# Rank-one perturbations: limits and scaling of a site impurity

## The formula

**Lecturer:** Let $H_0$ be a bounded self-adjoint operator, $|f\rangle$ a normalised vector and $g$ a real, nonzero energy. Define

$$H=H_0+g|f\rangle\langle f|,\qquad R_g(z)=(H-z)^{-1},\qquad F_g(z)=\langle f|R_g(z)|f\rangle ,$$

with the subscript $0$ referring to $H_0$. For non-real $z$ the resolvent identity reads $R_0-R_g=gR_0|f\rangle\langle f|R_g$. Its expectation value in $|f\rangle$ is $F_0-F_g=gF_0F_g$, which gives the Aronszajn–Krein formula

$$F_g(z)=\frac{F_0(z)}{1+gF_0(z)}.\tag{1}$$

**Student:** That looks like a summed geometric series. Why should I trust it when $|gF_0|>1$?

**Lecturer:** We used no series, so (1) holds for every $g$. For the eigenvalues, take a real $E$ outside the spectrum of $H_0$. The equation $(H_0-E)|\psi\rangle=-g|f\rangle\langle f|\psi\rangle$ forces $|\psi\rangle\propto R_0(E)|f\rangle$, a vector of squared norm $F_0'(E)$. Projecting on $\langle f|$ gives the eigenvalue condition and the weight of $|f\rangle$ in the normalised state:

$$1+gF_0(E)=0,\qquad Z=|\langle f|\psi\rangle|^2=\frac{1}{g^2F_0'(E)}.\tag{2}$$

**Student:** But an eigenvector of $H_0$ orthogonal to $|f\rangle$ does not feel $g$. Your condition misses it.

**Lecturer:** Such a vector keeps its energy, and (2) describes the others. In a finite system write $F_0(E)=\sum_j c_j/(\varepsilon_j-E)$, summed over the distinct eigenvalues $\varepsilon_j$ whose eigenspaces carry a weight $c_j>0$ of $|f\rangle$. Since $F_0'>0$, the function rises from $-\infty$ to $+\infty$ between neighbouring poles and meets $-1/g$ once in each gap. One further root lies below the lowest pole for $g<0$, or above the highest for $g>0$. The new levels therefore interlace the $\varepsilon_j$.

## The chain and its scales

**Lecturer:** Take a one-band model of a semiconductor wire with one substitutional impurity: an infinite chain of orthonormal sites with spacing $a$ and hopping energy $t>0$,

$$H_0=-t\sum_n\big(|n\rangle\langle n+1|+|n+1\rangle\langle n|\big),\qquad |f\rangle=|0\rangle .$$

The band is $-2t\cos k$, with $k$ the dimensionless wave number.

**Student:** Then I have three parameters to vary, $g$, $t$ and $a$, and two signs of $g$.

**Lecturer:** The spacing does not occur in $H$, and $H/t$ depends on the single ratio $g/t$. The substitution $|n\rangle\to(-1)^n|n\rangle$ reverses $H_0$ and preserves the impurity term, so reversing $g$ reverses the spectrum. We may take $g<0$ and define

$$u=\frac{|g|}{2t}.$$

Every energy is $t$ times a function of $u$, and every length is $a$ times a function of $u$. Small hopping is the same regime as a strong impurity.

Below the band put $E=-2t\cosh\kappa$ with $\kappa>0$. Applied to the sequence $e^{-\kappa|n|}$, the operator $H_0-E$ gives zero for $n\ne0$ and $2t\sinh\kappa$ at $n=0$. Hence

$$\langle n|R_0(E)|0\rangle=\frac{e^{-\kappa|n|}}{2t\sinh\kappa},\qquad F_0(E)=\frac{1}{\sqrt{E^2-4t^2}}.\tag{3}$$

Condition (2) becomes $\sinh\kappa=u$. Restoring both signs of $g$,

$$E=\operatorname{sgn}(g)\sqrt{g^2+4t^2},\qquad Z=\tanh\kappa=\frac{u}{\sqrt{1+u^2}}.\tag{4}$$

The binding energy, measured from the band edge, is $B=|E|-2t$, and the amplitude decays over the length $\xi=a/\kappa$.

## Weak and strong coupling

**Lecturer:** Expanding (4) and $\kappa=\operatorname{arsinh}u$ for $u\ll1$ gives

$$B=\frac{g^2}{4t}-\frac{g^4}{64t^3}+\dots,\qquad Z=u-\frac{u^3}{2}+\dots,\qquad \kappa=u-\frac{u^3}{6}+\dots$$

The state spreads over $\xi\simeq 2ta/|g|$. For $u\gg1$ we expand in $1/u$:

$$|E|=|g|+\frac{2t^2}{|g|}-\frac{2t^4}{|g|^3}+\dots,\qquad Z=1-\frac{1}{2u^2}+\dots,\qquad \kappa=\ln 2u+\frac{1}{4u^2}+\dots$$

Here the state collapses onto the impurity, and each of its two neighbours adds $t^2/|g|$ to $|E|$.

**Student:** If the weakly bound state covers many sites, the spacing should drop out. Yet your $\xi$ contains it.

**Lecturer:** It drops out when the effective mass $m^*=\hbar^2/(2ta^2)$ and the strength $\lambda=|g|a$ are held fixed. Then $u=m^*\lambda a/\hbar^2$, and

$$B=\frac{m^*\lambda^2}{2\hbar^2}\Big(1-\frac{u^2}{4}+\dots\Big),\qquad \xi=\frac{\hbar^2}{m^*\lambda}\Big(1+\frac{u^2}{6}+\dots\Big).$$

The prefactors are the energy and the length that can be formed from $\hbar$, $m^*$ and $\lambda$. The lattice enters at order $a^2$.

**Student:** Equation (4) is smooth for all $u>0$. Isn't any crossover you name arbitrary?

**Lecturer:** The function $\sqrt{1+u^2}$ has branch points at $u=\pm i$. Its weak-coupling series converges for $u\le1$ and its strong-coupling series for $u\ge1$, so they hand over at $|g|=2t$.

The same value appears inside the band. Continuing (3) through the upper half-plane gives $F_0(E+i0)=i/v$, with $v=\sqrt{4t^2-E^2}$. By (1), the density of states on the impurity site is

$$\rho_g(E)=\frac1\pi\operatorname{Im}F_g(E+i0)=\rho_0(E)\,\frac{v^2}{v^2+g^2},\qquad \rho_0=\frac{1}{\pi v}.$$

Its integral over the band is $1-Z$, so the band loses the weight that the bound state gains. The density is reduced by more than half where $v<|g|$. For small $u$ this happens in a strip of width $g^2/(4t)$ at each edge, to leading order. The two strips meet at the band centre when $u=1$.

**Student:** How well do two terms do near that point?

**Lecturer:** Assume the model parameters $t$ = 1 eV and $a$ = 0.4 nm, and the four assumed strengths in the table. The weak form is $g^2/(4t)-g^4/(64t^3)$ and the strong form is $|g|+2t^2/|g|-2t$. A dash marks a divergent parent series.

| Strength (eV) | $u$ | $B$ (eV) | Weak form (eV) | Strong form (eV) | $Z$ | $\xi$ (nm) |
|---|---|---|---|---|---|---|
| 0.2 | 0.10 | 0.009975 | 0.009975 | – | 0.0995 | 4.01 |
| 1 | 0.50 | 0.2361 | 0.2344 | – | 0.447 | 0.831 |
| 2 | 1.0 | 0.8284 | 0.7500 | 1.000 | 0.707 | 0.454 |
| 8 | 4.0 | 6.246 | – | 6.250 | 0.970 | 0.191 |

At the crossover the weak form is too low by 9.5 percent and the strong form too high by 21 percent.

## Finite length

**Student:** I still distrust the weak limit. First-order perturbation theory gives a shift linear in $g$, and your $B$ starts with $g^2$.

**Lecturer:** The linear term needs a normalisable unperturbed state. Close the chain into a ring of $N$ sites, with $N$ even and at least $4$. Summing (3) over the images $n=0,\pm N,\pm2N,\dots$ multiplies $F_0$ by $\coth(N\kappa/2)$. The lowest level then obeys

$$\sinh\kappa\,\tanh\frac{N\kappa}{2}=u,\qquad B_N=2t(\cosh\kappa-1).\tag{5}$$

For $N\kappa\ll1$ these read $u=\tfrac12N\kappa^2[1-(N^2-2)\kappa^2/12+\dots]$ and $B_N=t\kappa^2(1+\kappa^2/12+\dots)$. Eliminating $\kappa$,

$$B_N=\frac{|g|}{N}+\frac{N^2-1}{N^2}\,\frac{g^2}{12t}+\dots\tag{6}$$

The first term is your first-order shift, since the uniform state has weight $1/N$ on the impurity. The ratio of the second term to the first is $(1-N^{-2})Nu/6$, so the expansion parameter is $Nu$.

For $N\kappa\gg1$ use $\tanh(N\kappa/2)\simeq1-2e^{-N\kappa}$. This raises $\sinh\kappa$ by $2ue^{-N\kappa}$, and therefore

$$B_N-B\simeq2|g|Z\,e^{-N\kappa},\tag{7}$$

with $Z$ and $\kappa$ taken from the infinite chain.

**Student:** So the order of the limits matters. For $B_N/g^2$, sending $g\to0$ first gives infinity, while sending $N\to\infty$ first gives $1/(4t)$. What connects the two?

**Lecturer:** Take both limits together at fixed $w=Nu/2$, and put $y=N\kappa/2$. Equation (5) reduces to

$$y\tanh y=w,\qquad \frac{B_N}{B}=\frac{y^2}{w^2}.$$

The ratio tends to $1/w$ for small $w$ and to $1$ for large $w$. These asymptotes cross at $w=1$, that is at $N_*=4t/|g|$, where the circumference is $2\xi$. There the ratio is 1.44.

For $|g|$ = 0.2 eV our model has $N_*$ = 20. On a ring of 4 sites, (5) gives 53.25 meV and (6) gives 53.12 meV. On 20 sites, (5) gives 14.4 meV, which is 1.44 times the infinite-chain value. On 100 sites the excess over that value is 0.00184 meV, and (7) gives 0.00184 meV.

## Dimension

**Student:** The infinite chain binds a state at any $g$. Surely every lattice does.

**Lecturer:** Take the infinite $d$-dimensional hypercubic lattice with the same nearest-neighbour hopping. Its band is $-2t\sum_j\cos k_j$, now $B=|E|-2dt$, and the sign symmetry persists. A state spread over a length $\ell\gg a$ gains an energy of order $|g|(a/\ell)^d$ and costs one of order $t(a/\ell)^2$. The ratio scales as $u(\ell/a)^{2-d}$. Spreading favours binding for $d=1$ and opposes it for $d=3$.

**Student:** And for $d=2$ your argument decides nothing.

**Lecturer:** Then we evaluate $F_0$. Put $b=B/(2t)$ and write each energy denominator as the integral of an exponential. Each wave-number average gives a factor $p(s)=e^{-s}I_0(s)$, where $I_0$ is the modified Bessel function. Condition (2) becomes

$$uJ_d(b)=1,\qquad J_d(b)=2tF_0=\int_0^\infty e^{-bs}p(s)^d\,ds.\tag{8}$$

The function $J_d$ decreases strictly to zero as $b$ grows, so a level lies below the band if and only if $uJ_d(0)>1$. At large $s$, $p(s)=(2\pi s)^{-1/2}[1+1/(8s)+\dots]$. Thus $J_d(0)$ diverges for $d=1$ and $d=2$, where any $g$ binds, and is finite for $d=3$.

For $d=2$ the wave-number integral is a complete elliptic integral of the first kind with parameter $\mu$, the squared modulus:

$$J_2(b)=\frac{2K(\mu)}{\pi(2+b)},\qquad \mu=\frac{4}{(2+b)^2}.$$

Near $\mu=1$, $K=\Lambda+\tfrac14(1-\mu)(\Lambda-1)+\dots$ with $\Lambda=\ln(4/\sqrt{1-\mu})$. With $L=\ln(16/b)$ this gives $2\pi J_2=L-\tfrac14b(L-1)+\dots$, and one iteration of (8) yields

$$B=32t\,e^{-4\pi t/|g|}\Big[1-\frac{b_0}{4}\Big(\frac{2\pi}{u}-1\Big)+\dots\Big],\qquad b_0=16e^{-2\pi/u}.$$

This vanishes faster than any power of $g$ as $g\to0$. At $|g|$ = 2 eV the leading term is 59.8 meV, the corrected value is 57.4 meV, and the root of (8) is 57.5 meV.

**Student:** And in three dimensions, does the level jump out of the band at the threshold?

**Lecturer:** It leaves continuously. Quadrature gives $J_3(0)$ = 0.5055, so binding on the simple cubic lattice requires $|g|>g_c=2t/J_3(0)$, which is 3.96 $t$.

In $J_3(0)-J_3(b)=\int_0^\infty(1-e^{-bs})p^3\,ds$, split $p^3$ into $(2\pi s)^{-3/2}$ and a remainder that falls as $s^{-5/2}$. The two parts give

$$J_3(0)-J_3(b)=\frac{\sqrt b}{\sqrt2\,\pi}+Cb+\dots,\qquad C=\int_0^\infty s\big[p^3-(2\pi s)^{-3/2}\big]ds,$$

with $C$ = 0.0487. By (8) the left side equals $\delta=2t(1/g_c-1/|g|)$. Inverting for small positive $\delta$,

$$B=4\pi^2t\,\delta^2\,\big(1-4\pi^2C\delta+\dots\big).$$

The binding energy starts quadratically in $|g|-g_c$. For a check, average over the third wave number: $J_3(b)=\pi^{-1}\int_0^\pi J_2(b+1-\cos k)\,dk$. With this, a binding energy of 20 meV requires $|g|$ = 4.145 eV in our model. At that strength the leading term returns 20.8 meV and the corrected form 19.9 meV.

**Student:** Does the dimension matter as much for a strong impurity?

**Lecturer:** There it enters $|E|$ as a correction. The odd moments of $H_0$ on a site vanish and the second moment is $2dt^2$, so $F_0=1/|E|+2dt^2/|E|^3+\dots$ far below the band. Condition (2) gives

$$|E|=|g|+\frac{2dt^2}{|g|}+O\!\Big(\frac{t^4}{|g|^3}\Big).$$

The three lattices share the leading term at strong coupling and separate at weak coupling. At $|g|$ = 1 eV the model chain binds by 236 meV, the square lattice binds by 0.112 meV, and the simple cubic lattice has no level outside its band.

The three curves in the figure merge for a deep level and fan out for a shallow one. Each gives the strength $|g|=2t/J_d(b)$ that (8) requires for a binding energy $B$, at $t$ = 1 eV. As $B\to0$ this strength vanishes as $\sqrt B$ on the chain and only as $1/\ln(32t/B)$ on the square lattice, while on the simple cubic lattice it levels off at $g_c$ = 3.96 eV.

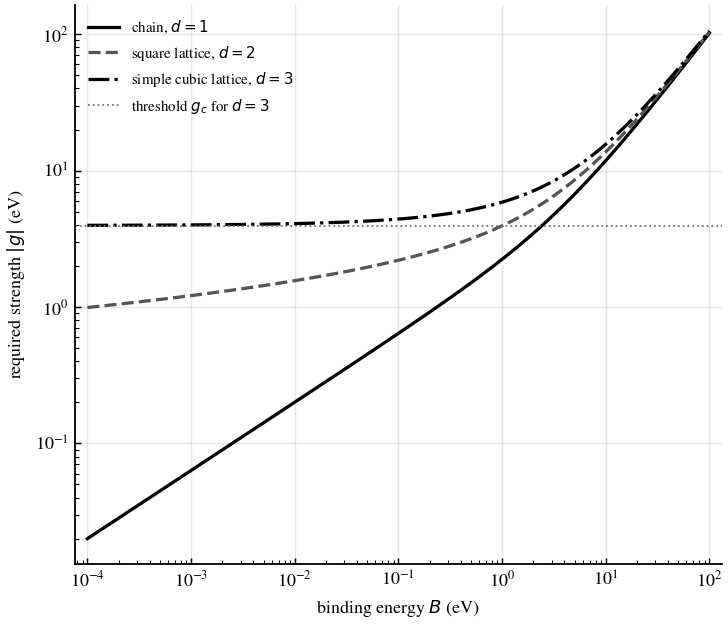

